The authors recommend the 25 Å barrier for a contact that should select carriers passing over the barrier, and they give as their reason that thickening it from 20 to 25 Å "opens a strong hot-carrier channel". The recommendation may stand, but the reason does not follow from the figure.

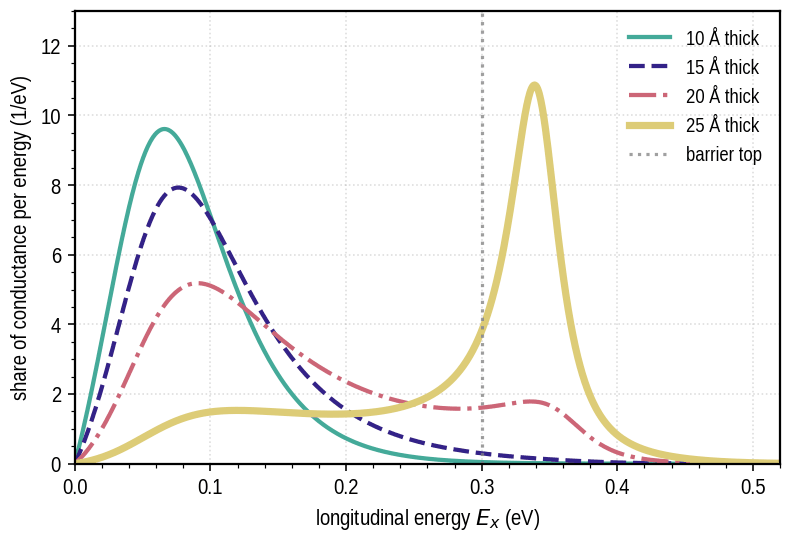

Each curve is divided by that contact's own total conductance, so all four enclose the same area. The tall yellow peak therefore shows a large share, which could come from more current above the barrier or from less below it. To decide, the authors need to report the totals. For their model (one tunnel contact on a ballistic monolayer, current along the heavy axis, 300 K), these are:

| Thickness (Å) | Total conductance (µS/µm) |
|---:|---:|
| 10 | 102 |
| 15 | 8.5 |
| 20 | 0.95 |
| 25 | 0.27 |

The figure can then be used quantitatively. One full grid rectangle, 0.1 eV wide and 2 eV⁻¹ high, is worth 0.2 of a contact's conductance. To the right of the dotted line, the yellow curve covers nearly three such rectangles, a share of about 0.6. The salmon curve covers about 0.7 of one, a share of about 0.14. The conductance carried above the barrier is then

$$G_{25}\approx0.6\times0.27\approx0.16\ \mathrm{µS/µm},$$

$$G_{20}\approx0.14\times0.95\approx0.13\ \mathrm{µS/µm}.$$

Within the accuracy of counting rectangles, these are nearly equal. The parts left of the line are not: about 0.11 against 0.82 µS/µm, a drop of roughly seven times. The extra 5 Å mainly removes tunnelling. Above the barrier top the wave no longer decays inside the barrier, so thickness acts there through interference, which shapes the yellow peak but adds little to the sum.

This gives a usable design rule among the four thicknesses:

- **To select carriers above the barrier,** choose 25 Å. It is the only one for which they carry most of the conductance. The price is a total 3.6 times lower than at 20 Å.
- **For low contact resistance,** choose 10 Å, and accept that nearly all the current tunnels.

Before the 25 Å value is offered for a real device, the authors should state the smallest conductance the application tolerates and repeat the calculation with the intended barrier material. Here the barrier is abrupt and carries the channel's own heavy mass, 1.2 electron masses. Another mass would change both the tunnelling decay and the energy of the yellow peak, and with them the thickness at which the selection sets in.